OVERLAP LENGTH IN DOUBLE-ANGLE EVAPORATION UNDER A SUSPENDED BRIDGE

Statement. A resist bridge of width b has its underside at height H above a flat substrate. Two collimated evaporations, at +θ and −θ from the substrate normal, leave two films that overlap under the bridge over the length

L = 2H tan θ − b.

This holds if tan θ > b/(2H) and if the openings on either side of the bridge have a width w ≥ (2H + t) tan θ − b, where t is the thickness of the bridge.

Conventions and premises
• x runs across the bridge, with x = 0 below its centre line; z is the height above the substrate. The bridge fills |x| ≤ b/2, H ≤ z ≤ H + t and is long in the third direction.
• Beyond each opening lies resist with the same underside height H, thickness t and vertical walls. The layer beneath it is undercut far enough to intercept no ray.
• 0 < θ < 90°. The rays of one evaporation are parallel and straight, and atoms stay where they land. The +θ beam moves towards +x as it descends, the −θ beam towards −x.
• Film thicknesses are set to zero in the geometry, and the mask keeps its shape.
• The first film (Al) is deposited at +θ, the second (Co) at −θ.

Abbreviations: s = H tan θ − b/2 and u = w − t tan θ, with u > 0.

PROBLEM 1. The image of one opening

An opening occupies p < x < p + w. Show that the +θ beam projects it onto the strip

p + (H + t) tan θ < x < p + w + H tan θ,

whose width is u.

Solution. A ray that lands at x = X was at x(z) = X − z tan θ when it passed height z. It reaches the substrate if x(z) stays between p and p + w for every z from H to H + t. Since x(z) falls as z rises, two conditions cover all these heights:
• at the top, X − (H + t) tan θ > p;
• at the underside, X − H tan θ < p + w.

Solving both for X gives the stated strip. Its width is w + H tan θ − (H + t) tan θ = w − t tan θ = u.

For the −θ beam, tan θ changes sign and the two heights exchange roles. The strip is then p − H tan θ < x < p + w − (H + t) tan θ.

PROBLEM 2. The two strips that meet under the bridge

Show that Al arriving through the left opening covers s − u < x < s, and that Co arriving through the right opening covers −s < x < u − s.

Solution. The left opening has p = −b/2 − w. By Problem 1 the Al strip ends at

p + w + H tan θ = H tan θ − b/2 = s,

and, having width u, starts at s − u.

The right opening has p = b/2. The Co strip starts at b/2 − H tan θ = −s and ends at u − s.

The inner edges ±s contain H and b but not t: each is drawn by a lower edge of the bridge. The bridge thickness enters through the outer edges.

PROBLEM 3. Overlap and threshold

Show that the two strips overlap over L = 2 min(s, u − s) when 0 < s < u, and that this equals 2H tan θ − b when 2s ≤ u. Find what remains when tan θ < b/(2H).

Solution. The common part of two intervals runs from the larger of their lower ends to the smaller of their upper ends:

L = min(s, u − s) − max(s − u, −s).

Because max(s − u, −s) = −min(u − s, s), this becomes L = 2 min(s, u − s). It is positive if s > 0 and s < u.

If 2s ≤ u, the smaller entry is s, and

L = 2s = 2H tan θ − b.

Written out, 2s ≤ u reads w ≥ (2H + t) tan θ − b, the condition in the statement.

The requirement s > 0 is tan θ > b/(2H). At equality the inner edges touch. Below it, the Al ends at s < 0 and the Co starts at −s > 0, which leaves a bare gap of length −2s = b − 2H tan θ.

PROBLEM 4. Keeping the contact the sole overlap

Each opening is imaged by both beams. Show that additional overlaps, each of length w − 2(H + t) tan θ, appear on both sides of the bridge when w > 2(H + t) tan θ, and that none appear otherwise.

Solution. Through the right opening, Al covers

b/2 + (H + t) tan θ < x < b/2 + w + H tan θ.

Co through the same opening ends at u − s = b/2 + w − (H + t) tan θ, which lies below the upper end of this Al strip. It starts at b/2 − H tan θ, which lies below the lower end. The common length is therefore

[b/2 + w − (H + t) tan θ] − [b/2 + (H + t) tan θ] = w − 2(H + t) tan θ,

if this is positive. The left opening gives the mirror image. The remaining pair, Al through the right opening and Co through the left, lies on opposite sides of x = 0 and has no common part.

For tan θ > b/(2H), a single overlap of full length 2H tan θ − b thus requires

(2H + t) tan θ − b ≤ w ≤ 2(H + t) tan θ.

The upper limit exceeds the lower one by b + t tan θ, so this window exists for every allowed geometry.

PROBLEM 5. Errors of angle

Compare two errors of size δ: (a) both evaporation angles become θ + δ; (b) the sample is tilted about the long axis of the bridge, so that the angles become θ + δ and θ − δ. Show that the change of L is of first order in δ in case (a) and of second order in case (b).

Solution. For unequal angles α (Al) and β (Co), the inner edges are H tan α − b/2 and b/2 − H tan β. Their separation is

L = H (tan α + tan β) − b,

as long as this is positive and exceeds neither strip width, w − t tan α or w − t tan β.

(a) With α = β = θ + δ, differentiation gives dL/dδ = 2H/cos²θ at δ = 0, which is positive.

(b) With α = θ + δ and β = θ − δ, the first derivatives of the two tangents cancel. The second derivative of tan θ is 2 tan θ/cos²θ, so the leading change is

ΔL ≈ 2H tan θ δ²/cos²θ, with δ in radians.

PROBLEM 6. A Co and Al spin-injection contact

The mask has H = 600 nm and b = 150 nm, and the evaporations are made at ±12°. The bridge thickness is assumed to be t = 200 nm. Find the threshold angle, the overlap, the window for w, and the effect of an assumed angular error of 1°. Compare openings with assumed widths of 120, 300 and 500 nm.

Solution. The threshold angle is

arctan[b/(2H)] = 7.13°.

The chosen angle lies above it, so the films overlap. The inner edges lie at ±s = ±52.5 nm, and

L = 2H tan θ − b = 255 nm − 150 nm = 105 nm.

By Problem 4, this full length occurs as the sole overlap for openings between 148 nm and 340 nm wide. The three assumed openings give:

w (nm) | contact overlap (nm) | additional overlap on each side (nm)
120 | 49.9 | 0
300 | 105 | 0
500 | 105 | 160

The narrowest opening lies below the window. There u = 77.5 nm is smaller than 2s, and the contact is shortened to 2(u − s). The middle opening lies inside the window. The widest lies above it and adds a Co and Al overlap on each side of the bridge.

The contact overlap stops growing at w = 148 nm, before the additional overlaps set in at w = 340 nm. Both lengths are plotted against the opening width w, with H = 600 nm, b = 150 nm, t = 200 nm and θ = 12° held fixed. Between these two widths the contact has its full length and is the sole overlap.

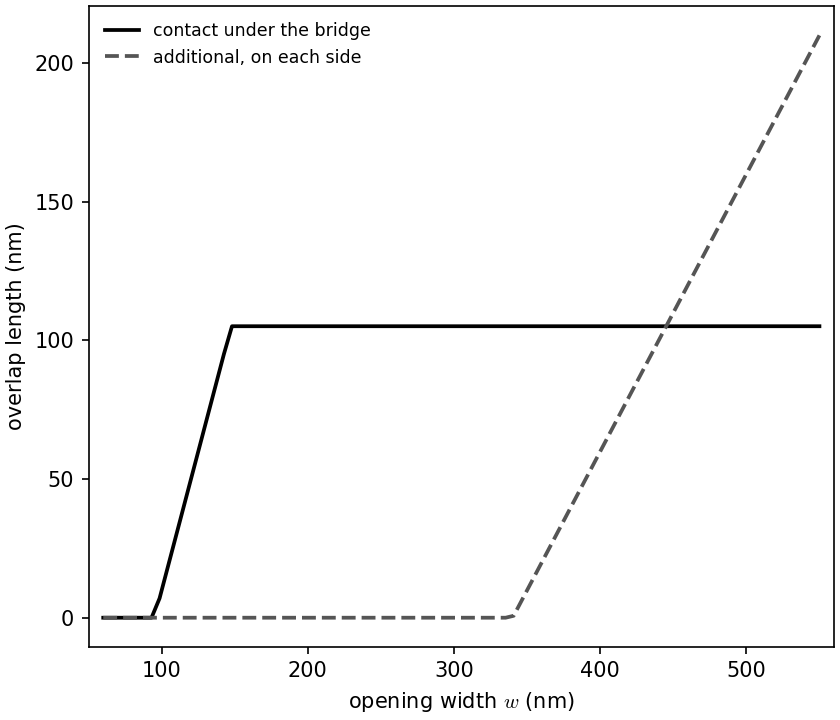

For the middle opening, raising both angles by 1° lengthens the contact by 22.0 nm. Tilting the sample by the same angle lengthens it by 0.081 nm. In this model the contact length therefore depends far more on the angle between the two beams than on the direction of their bisector.

Result for the contact: L = 105 nm.